\section*{Self-limited surface transfer doping of diamond by an acceptor layer}

An acceptor level that lies below the valence-band edge of diamond takes electrons from the valence band and leaves holes under the surface. As the transfer proceeds, the separated charge raises the acceptor level, the holes move the Fermi level down relative to the band edge, and the empty acceptors are used up. I derive the equation that balances these three effects against the initial energy offset, show that it has one solution, and bound that solution. I then evaluate it for a model of a C$_{60}$ monolayer on hydrogen-terminated diamond.

\subsection*{1. Premises and conventions}

I use SI units, with $q>0$ the elementary charge, $k$ Boltzmann's constant and $T>0$ the temperature. Permittivities are absolute, so they include the factor $\varepsilon_0$. A capital $E$ denotes an electron energy, which increases upward. The valence-band edge at depth $z$ is $E_v(z)$, and its value at the surface is $E_{vs}=E_v(0)$. The number of holes per volume is $n(z)$, and the number per area is $p=\int_0^\infty n\,dz$.

\begin{enumerate}
\item[P1.] \emph{Geometry.} The diamond fills $z>0$ and has permittivity $\varepsilon_s$. The acceptors lie in the plane $z=-d$, with $N$ of them per area. The gap $-d<z<0$ has permittivity $\varepsilon$ and contains no charge.

\item[P2.] \emph{Charges.} Before the transfer the acceptors are neutral and the bands are flat. The diamond has no dopants, surface states or conduction electrons, so its space charge consists of the holes. The electric field vanishes for $z<-d$ and for $z\to\infty$.

\item[P3.] \emph{Mean field.} I average all charge over planes parallel to the surface. The charges interact through the resulting potential $\phi(z)$, which shifts an electron level at $z$ by $-q\phi(z)$.

\item[P4.] \emph{Acceptors.} Each acceptor is either neutral, with degeneracy $g_0$, or carries one extra electron, with degeneracy $g_-$. The level $E_A$ is the energy needed to add that electron. Before the transfer $E_A=E_{vs}-\Delta$, so $\Delta>0$ means a level below the valence edge. The offset $\Delta$ includes the dipole of the surface termination and the polarisation energy of a single charged acceptor, and it is independent of $p$ and $N$.

\item[P5.] \emph{Equilibrium.} The acceptors and the valence band share one temperature and one Fermi level $E_F$.

\item[P6.] \emph{Valence band.} The holes occupy one isotropic parabolic band of mass $m$, with spin degeneracy two.
\end{enumerate}

I define the degeneracy factor and the height of the surface valence edge above the Fermi level by
\begin{equation}
g=\frac{g_0}{g_-},\qquad \delta=E_{vs}-E_F .
\label{eq:defs}
\end{equation}
With this convention $g<1$ when the charged state is the more degenerate one, and $\delta>0$ when the Fermi level lies inside the valence band at the surface.

\subsection*{2. Electrostatics}

By P2 the field vanishes on both sides of the structure. Gauss's law then makes the total charge zero, so the number of charged acceptors per area equals $p$, and $0<p<N$.

Next I apply Gauss's law to the region between a plane at $z$ and $z=+\infty$. The displacement field at $z$ points toward the acceptors, and its magnitude is the hole charge lying deeper than $z$. The potential therefore rises with $z$:
\begin{equation}
\phi'(z)=\frac{qp}{\varepsilon}\quad(-d<z<0),\qquad
\phi'(z)=\frac{q}{\varepsilon_s}\int_z^\infty n(z')\,dz'\quad(z>0).
\label{eq:gauss}
\end{equation}
I choose $\phi(0)=0$. Integrating the first expression across the gap gives $\phi(-d)=-qpd/\varepsilon$. By P3 the acceptor level moves relative to the surface valence edge by $-q[\phi(-d)-\phi(0)]$, which is positive:
\begin{equation}
E_A=E_{vs}-\Delta+\frac{q^2pd}{\varepsilon}.
\label{eq:level}
\end{equation}

Inside the diamond I write $U(z)=q\phi(z)$ for the potential energy of a hole, so that $E_v(z)=E_{vs}-U(z)$. The second expression in Eq.~\eqref{eq:gauss} gives
\begin{equation}
U''=-\frac{q^2n}{\varepsilon_s},\qquad U(0)=0,\qquad
U'(0)=\frac{q^2p}{\varepsilon_s},\qquad U'(\infty)=0 .
\label{eq:poisson}
\end{equation}
Since $U$ increases with depth, the holes are drawn toward the surface.

\subsection*{3. Occupation of the acceptors and the balance equation}

In the mean field each acceptor is an independent system that exchanges electrons with a reservoir at $E_F$. By P4 and P5 its grand partition function is
\begin{equation}
Z=g_0+g_-\,e^{(E_F-E_A)/kT}.
\end{equation}
The probability of the charged state is the second term divided by $Z$, and this probability equals $p/N$. Dividing numerator and denominator by the second term, I get
\begin{equation}
\frac{p}{N}=\frac{1}{1+g\,e^{(E_A-E_F)/kT}} .
\label{eq:occupation}
\end{equation}
Taking the reciprocal and subtracting one gives $(N-p)/p=g\,e^{(E_A-E_F)/kT}$. The logarithm of this relation is
\begin{equation}
E_F-E_A=kT\ln\frac{g\,p}{N-p}.
\label{eq:stat}
\end{equation}

The same difference follows from the electrostatics. Subtracting Eq.~\eqref{eq:level} from $E_F$ and using the definition of $\delta$, I find
\begin{equation}
E_F-E_A=\Delta-\frac{q^2pd}{\varepsilon}-\delta .
\label{eq:electro}
\end{equation}
Equating the two expressions gives the balance equation,
\begin{equation}
\boxed{\;\Delta=\frac{q^2pd}{\varepsilon}+\delta(p)+kT\ln\frac{g\,p}{N-p}\;}
\label{eq:balance}
\end{equation}
The offset $\Delta$ is shared among the potential step across the gap, the height of the valence edge above the Fermi level, and the height of the Fermi level above the shifted acceptor level. Equation~\eqref{eq:balance} rests on P1 to P5. The form of the valence band enters through the function $\delta(p)$, which I need next.

\subsection*{4. The function $\delta(p)$}

A valence state of electron energy $E$ holds a hole with probability one minus the Fermi function. In terms of the hole energy $w=E_{vs}-E$, for which $E_F-E=w-\delta$, this probability is
\begin{equation}
f_h(w)=\frac{1}{1+e^{(w-\delta)/kT}} .
\label{eq:hole}
\end{equation}
Thus $\delta$ is the chemical potential of the holes, measured from the surface valence edge. The acceptors enter Eq.~\eqref{eq:poisson} through $p$ alone, so $\delta(p)$ does not depend on $N$, $d$, $\varepsilon$, $g$ or $\Delta$. I derive it for two alternative models, each of which adds one premise to P6.

\paragraph{Model A: a local hole gas.}
Here I take the density at each depth to be that of a uniform Fermi gas with the local band edge $E_v(z)$. The number of states per volume and per kinetic energy $w_k$ is $(2m/\hbar^2)^{3/2}\sqrt{w_k}/2\pi^2$. I multiply it by $f_h(U+w_k)$ and integrate over $t=w_k/kT$, which gives
\begin{equation}
n=N_v\,\mathcal F_{1/2}(\eta),\qquad
\eta(z)=\frac{\delta-U(z)}{kT},\qquad
N_v=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
The Fermi--Dirac integrals are normalised as
\begin{equation}
\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}},
\end{equation}
and an integration by parts shows that $d\mathcal F_{3/2}/d\eta=\mathcal F_{1/2}$. Poisson's equation \eqref{eq:poisson} becomes
\begin{equation}
\eta''=\frac{q^2N_v}{\varepsilon_skT}\,\mathcal F_{1/2}(\eta).
\end{equation}
After multiplication by $\eta'$ both sides are derivatives with respect to $z$, and one integration gives
\begin{equation}
\frac12\,\eta'^2=\frac{q^2N_v}{\varepsilon_skT}\,\mathcal F_{3/2}(\eta)+\text{const}.
\end{equation}
To fix the constant I look deep into the crystal. There $\eta'\to0$ by Eq.~\eqref{eq:poisson}. Also $\eta$ decreases with depth, and a finite $p$ requires $n\to0$, so $\eta\to-\infty$ and $\mathcal F_{3/2}\to0$. The constant is therefore zero. At the surface $\eta=\delta/kT$ and $\eta'=-q^2p/\varepsilon_skT$, and substituting these values yields
\begin{equation}
p=p_0\sqrt{\mathcal F_{3/2}(\delta/kT)},\qquad
p_0=\frac{\sqrt{2\varepsilon_skTN_v}}{q}.
\label{eq:modelA}
\end{equation}
Because $\mathcal F_{3/2}$ rises continuously from zero to infinity, this relation defines $\delta(p)$ for every $p>0$. Differentiating its logarithm gives
\begin{equation}
p\,\frac{d\delta}{dp}=2kT\,\frac{\mathcal F_{3/2}(\delta/kT)}{\mathcal F_{1/2}(\delta/kT)}>0 .
\label{eq:slopeA}
\end{equation}
For $p\ll p_0$ the argument is large and negative, $\mathcal F_{3/2}(\eta)\to e^\eta$, and $\delta\to2kT\ln(p/p_0)$.

\paragraph{Model B: one quantised subband.}
Here I take the surface to be a hard wall and place all holes in one subband. They move freely along the surface and share the normalised Fang--Howard trial function
\begin{equation}
\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad n=p\,\psi^2 ,
\end{equation}
with $b$ chosen to minimise the free energy at fixed $p$. The kinetic energy of the motion normal to the surface is, per hole,
\begin{equation}
w_\perp=\frac{\hbar^2}{2m}\int_0^\infty\psi'^2\,dz=\frac{\hbar^2b^2}{8m}.
\end{equation}
The fraction of the holes lying deeper than $z$ is
\begin{equation}
Q(z)=\int_z^\infty\psi^2\,dz'=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right),
\end{equation}
and Eq.~\eqref{eq:gauss} gives $U'=q^2pQ/\varepsilon_s$. With $x=bz$ I find
\begin{equation}
\int_0^\infty Q^2\,dz=\frac1b\int_0^\infty e^{-2x}\left(1+2x+2x^2+x^3+\tfrac14x^4\right)dx=\frac{33}{16\,b}.
\end{equation}
The field energy per area stored in the diamond is then
\begin{equation}
W=\frac{\varepsilon_s}{2}\int_0^\infty\phi'^2\,dz=\frac{33\,q^2p^2}{32\,\varepsilon_sb}.
\end{equation}
The free energy of the motion along the surface does not contain $b$, so I minimise $pw_\perp+W$. The first term grows as $b^2$ and the second falls as $1/b$, so the minimum lies where $2pw_\perp=W$, that is, at
\begin{equation}
b=\left(\frac{33\,mq^2p}{8\,\varepsilon_s\hbar^2}\right)^{1/3}.
\label{eq:b}
\end{equation}

The subband edge $w_0$ is the expectation value of the one-hole energy, $w_\perp+\langle U\rangle$. Using $\psi^2=-Q'$ and $U(0)=0$, I integrate by parts and obtain $\langle U\rangle=\int_0^\infty QU'\,dz=2W/p=4w_\perp$. Hence
\begin{equation}
w_0=5w_\perp=\frac{5\hbar^2b^2}{8m}\propto p^{2/3}.
\end{equation}
This agrees with the energy cost of adding a hole: the minimised energy $pw_\perp+W=3pw_\perp$ varies as $p^{5/3}$, and its derivative with respect to $p$ is $5w_\perp$.

The subband has $m/\pi\hbar^2$ states per area and per energy above $w_0$. Filling them according to Eq.~\eqref{eq:hole} gives
\begin{equation}
p=\frac{m}{\pi\hbar^2}\int_{w_0}^\infty f_h(w)\,dw
=p_T\ln\left[1+e^{(\delta-w_0)/kT}\right],\qquad p_T=\frac{mkT}{\pi\hbar^2}.
\end{equation}
Solving for $\delta$, I get
\begin{equation}
\delta(p)=w_0(p)+kT\ln\left(e^{p/p_T}-1\right),
\label{eq:modelB}
\end{equation}
with the slope
\begin{equation}
p\,\frac{d\delta}{dp}=\frac23\,w_0+kT\,\frac{p/p_T}{1-e^{-p/p_T}}>0 .
\label{eq:slopeB}
\end{equation}
As $p\to0$ the subband edge $w_0$ tends to zero and $\delta\to kT\ln(p/p_T)$.

In both models $\delta(p)$ is smooth, has a positive slope, and runs from $-\infty$ to $+\infty$ as $p$ runs from zero to infinity. Its divergence at $p=0$ is logarithmic. The arguments below use these properties, so they hold for either model.

\subsection*{5. Existence, uniqueness and stability}

I call the right-hand side of Eq.~\eqref{eq:balance} $R(p)$. Its derivative is a sum of three positive terms,
\begin{equation}
R'(p)=\frac{q^2d}{\varepsilon}+\frac{d\delta}{dp}+\frac{kT\,N}{p\,(N-p)}>0 .
\label{eq:Rprime}
\end{equation}
As $p\to0$, both $\delta$ and the logarithm tend to $-\infty$. As $p\to N$, the logarithm tends to $+\infty$ while the other two terms stay finite. By the intermediate value theorem and Eq.~\eqref{eq:Rprime}, the balance equation has one and only one solution in $0<p<N$ for every real $\Delta$.

To test its stability I build the free energy per area, measured from the state before the transfer. It has four parts. Moving electrons from the surface valence edge to the unshifted level contributes $-\Delta p$. The field in the gap stores $q^2p^2d/2\varepsilon$. The hole gas, together with the field inside the diamond, contributes the integral of its chemical potential $\delta$, which converges at $p=0$. The last part is the entropy of the acceptors. On an area $A$ there are $\binom{NA}{pA}$ ways to choose the charged ones, and each charged acceptor multiplies the number of states by $g_-/g_0=1/g$. With Stirling's formula for large $A$, the sum of the four parts is
\begin{equation}
\begin{split}
F(p)={}&-\Delta p+\frac{q^2p^2d}{2\varepsilon}+\int_0^p\delta(p')\,dp'\\
&+kT\left[p\ln\frac pN+(N-p)\ln\left(1-\frac pN\right)+p\ln g\right].
\end{split}
\end{equation}
The derivative of the square bracket is $\ln[gp/(N-p)]$, so $F'=R-\Delta$ and $F''=R'>0$. The solution of Eq.~\eqref{eq:balance} is therefore the minimum of $F$ over the whole interval, and it is stable against further transfer in either direction. The factor $1/2$ of the stored field energy drops out on differentiation, which confirms the first term of Eq.~\eqref{eq:balance}.

\subsection*{6. Why the transfer limits itself}

\paragraph{Response to the offset.}
Differentiating $R(p)=\Delta$ at fixed $N$ gives $dp/d\Delta=1/R'$. I write this in terms of capacitances per area:
\begin{equation}
q^2\frac{dp}{d\Delta}=\left(\frac1{C_g}+\frac1{C_h}+\frac1{C_A}\right)^{-1},
\end{equation}
where
\begin{equation}
C_g=\frac{\varepsilon}{d},\qquad
C_h=\frac{q^2}{d\delta/dp},\qquad
C_A=\frac{q^2p\,(N-p)}{NkT}.
\end{equation}
The gap, the hole gas and the acceptor layer act as three capacitors in series. It follows that $0<dp/d\Delta<\varepsilon/q^2d$, however large $N$ is.

\paragraph{Response to the number of acceptors.}
At fixed $p$ I have $\partial R/\partial N=-kT/(N-p)$. At fixed $\Delta$, therefore, $dp/dN=kT/[(N-p)R']$. Multiplying by $N/p$ and inserting Eq.~\eqref{eq:Rprime}, I obtain the logarithmic sensitivity
\begin{equation}
s\equiv\frac{d\ln p}{d\ln N}
=\left[1+\frac{1-p/N}{kT}\left(\frac{q^2pd}{\varepsilon}+p\,\frac{d\delta}{dp}\right)\right]^{-1}.
\label{eq:s}
\end{equation}
It lies between zero and one. It approaches one when the acceptors are nearly all charged. It is small when a large share of them is neutral and the potential step across the gap is large compared with $kT$.

\paragraph{The limiting density.}
I collect the terms that do not involve $N$ in the function
\begin{equation}
G(p)=\frac{q^2pd}{\varepsilon}+\delta(p),
\end{equation}
which increases from $-\infty$ to $+\infty$. There is thus a single density $p_*$ that satisfies
\begin{equation}
G(p_*)=\Delta ,
\label{eq:pstar}
\end{equation}
and it is independent of $N$ and $g$. By Eq.~\eqref{eq:electro}, $E_A-E_F=G(p)-\Delta$, so $p_*$ is the density at which the rising acceptor level meets the Fermi level.

The logarithm in Eq.~\eqref{eq:balance} vanishes at $p_1=N/(1+g)$ and is negative below that density. Suppose that the acceptors are plentiful, in the sense that $p_1>p_*$. Then $R(p_*)<\Delta$, because the logarithm is negative at $p_*$, and $R(p_1)=G(p_1)>\Delta$. The solution lies between these two densities, $p_*<p<p_1$.

For a bound in terms of the gap capacitance I subtract Eq.~\eqref{eq:pstar} from Eq.~\eqref{eq:balance}:
\begin{equation}
G(p)-G(p_*)=kT\ln\frac{N-p}{g\,p}.
\end{equation}
The left side exceeds $(q^2d/\varepsilon)(p-p_*)$, because $\delta$ increases with $p$. The right side decreases with $p$, so it is smaller than its value at $p_*$. Together these give
\begin{equation}
p_*<p<p_+\equiv p_*+\frac{\varepsilon kT}{q^2d}\ln\frac{N-p_*}{g\,p_*},
\qquad N>(1+g)\,p_* .
\label{eq:bound}
\end{equation}
This inequality expresses the self-limitation. Once $N$ exceeds $(1+g)p_*$, the hole density is bounded by a logarithm of $N$, and the charged fraction $p/N$ tends to zero as $N$ grows. Since $G(p)>\Delta$ in this regime, the acceptor level ends up above the Fermi level, even when it started below the valence edge.

\paragraph{Scarce acceptors.}
In the opposite case $N<p_*$, I have $G(N)<\Delta$. From Eq.~\eqref{eq:balance} and $G(p)<G(N)$, the neutral fraction obeys
\begin{equation}
1-\frac pN<\frac{N-p}{p}=g\,e^{[G(p)-\Delta]/kT}<g\,e^{-[\Delta-G(N)]/kT}.
\end{equation}
It vanishes exponentially as $\Delta-G(N)$ grows beyond $kT$. The supply of acceptors then sets the density, and $p\to N$.

\paragraph{A level far above the valence edge.}
As $\Delta\to-\infty$ the solution tends to zero. The step across the gap then vanishes, $N-p\to N$, and $\delta$ takes the logarithmic forms found in Section~4. The balance equation reduces to $\Delta=kT\ln(gp^3/p_0^2N)$ in model A and to $\Delta=kT\ln(gp^2/p_TN)$ in model B, so that
\begin{equation}
p\simeq\left(\frac{p_0^2N}{g}\right)^{1/3}e^{\Delta/3kT}\quad\text{(A)},\qquad
p\simeq\left(\frac{p_TN}{g}\right)^{1/2}e^{\Delta/2kT}\quad\text{(B)}.
\end{equation}
In this limit the transfer is thermally activated and independent of $d$ and $\varepsilon$.

\subsection*{7. Illustration: a C$_{60}$ monolayer on hydrogen-terminated diamond}

I work at $T=300$~K, where $kT=25.9$~meV. For the diamond I take $\varepsilon_s=5.7\,\varepsilon_0$, the compiled static value at that temperature (Ioffe Institute).

All the other parameters are assumed, and the results belong to the model that they define. I represent the monolayer by an assumed density $N=1.0 \times 10^{14}$~cm$^{-2}$ at an assumed distance $d=0.5$~nm, with an assumed gap permittivity $\varepsilon=2\,\varepsilon_0$. I assume an offset $\Delta=0.2$~eV, which by P4 contains the effect of the hydrogen termination. I assume $g_0=1$ and $g_-=6$, corresponding to one electron in any of three orbitals with either spin, so that $g=1/6$. For the holes I assume $m=0.7\,m_e$, where $m_e$ is the free-electron mass.

The density scales of the two hole models are then $p_0=1.55 \times 10^{12}$~cm$^{-2}$ and $p_T=7.56 \times 10^{12}$~cm$^{-2}$. Charging every molecule would produce a step $q^2Nd/\varepsilon=4.52$~eV across the gap, more than twenty times the offset.

I solve Eq.~\eqref{eq:balance} numerically, with $\delta(p)$ from Eq.~\eqref{eq:modelA} for model A and from Eqs.~\eqref{eq:b} to \eqref{eq:modelB} for model B. The densities $p_*$ and $p_+$ come from Eqs.~\eqref{eq:pstar} and \eqref{eq:bound}. The sensitivity $s$ comes from Eq.~\eqref{eq:s}, with the slopes \eqref{eq:slopeA} and \eqref{eq:slopeB}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model A & Model B\\
\hline
$p$ (cm$^{-2}$) & $5.07 \times 10^{12}$ & $3.60 \times 10^{12}$\\
$p/N$ & $0.051$ & $0.036$\\
$q^2pd/\varepsilon$ (eV) & $0.229$ & $0.163$\\
$\delta$ (eV) & $0.093$ & $0.168$\\
$kT\ln[gp/(N-p)]$ (eV) & $-0.122$ & $-0.131$\\
$p_*$ (cm$^{-2}$) & $3.24 \times 10^{12}$ & $2.18 \times 10^{12}$\\
$p_+$ (cm$^{-2}$) & $6.20 \times 10^{12}$ & $5.38 \times 10^{12}$\\
$s$ & $0.077$ & $0.078$\\
\hline
\end{tabular}
\end{center}

In each column the three energies add up to $\Delta$, to within rounding. The positive $\delta$ puts the Fermi level below the surface valence edge, and the negative logarithmic term puts the shifted acceptor level above the Fermi level. Model B gives the lower density because its confined holes need a higher chemical potential. At the density found in model A it would require $\delta=0.226$~eV, compared with $0.093$~eV in model A.

Both models satisfy $N>(1+g)p_*$, and both solutions lie between $p_*$ and $p_+$, as Eq.~\eqref{eq:bound} requires. Fewer than one molecule in ten is charged. When I halve $N$ and solve again, the hole density falls by $5.4$\,\% in model A and by $5.5$\,\% in model B. The doping of the model monolayer is thus self-limited: the transfer stops while most of its acceptors are still neutral.

A bend near $p_*=2.18 \times 10^{12}$~cm$^{-2}$ separates the two regimes in the plot of $p$ against $N$, which I compute for model B at $\Delta=0.2$~eV and $T=300$~K with the other parameters unchanged. Below the bend nearly every acceptor is charged and $p$ follows $N$, whereas above it $p$ exceeds $p_*$ but grows only slowly, within the logarithmic bound of Eq.~\eqref{eq:bound}. The monolayer lies far out on this self-limited branch.

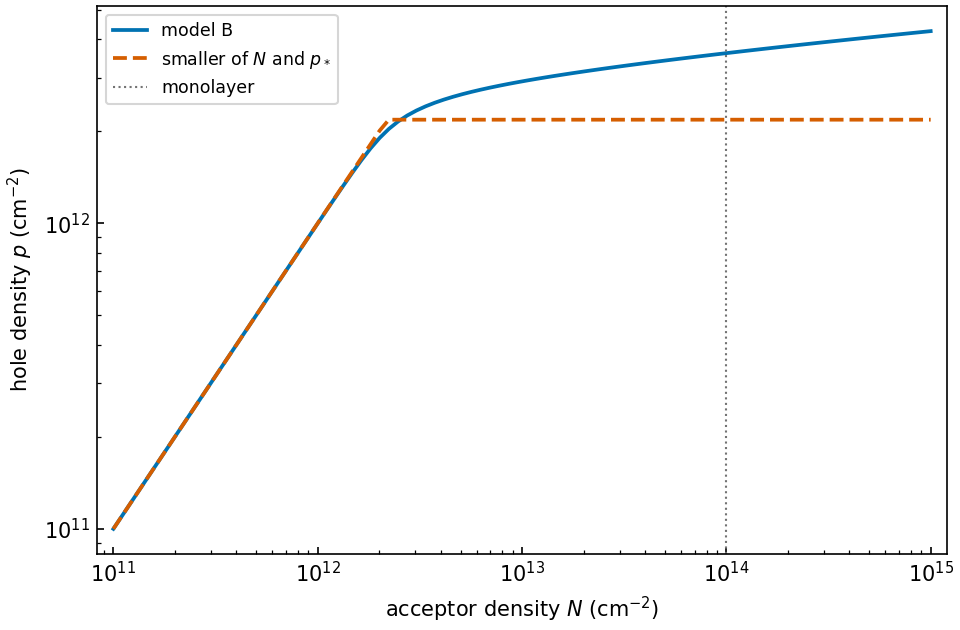

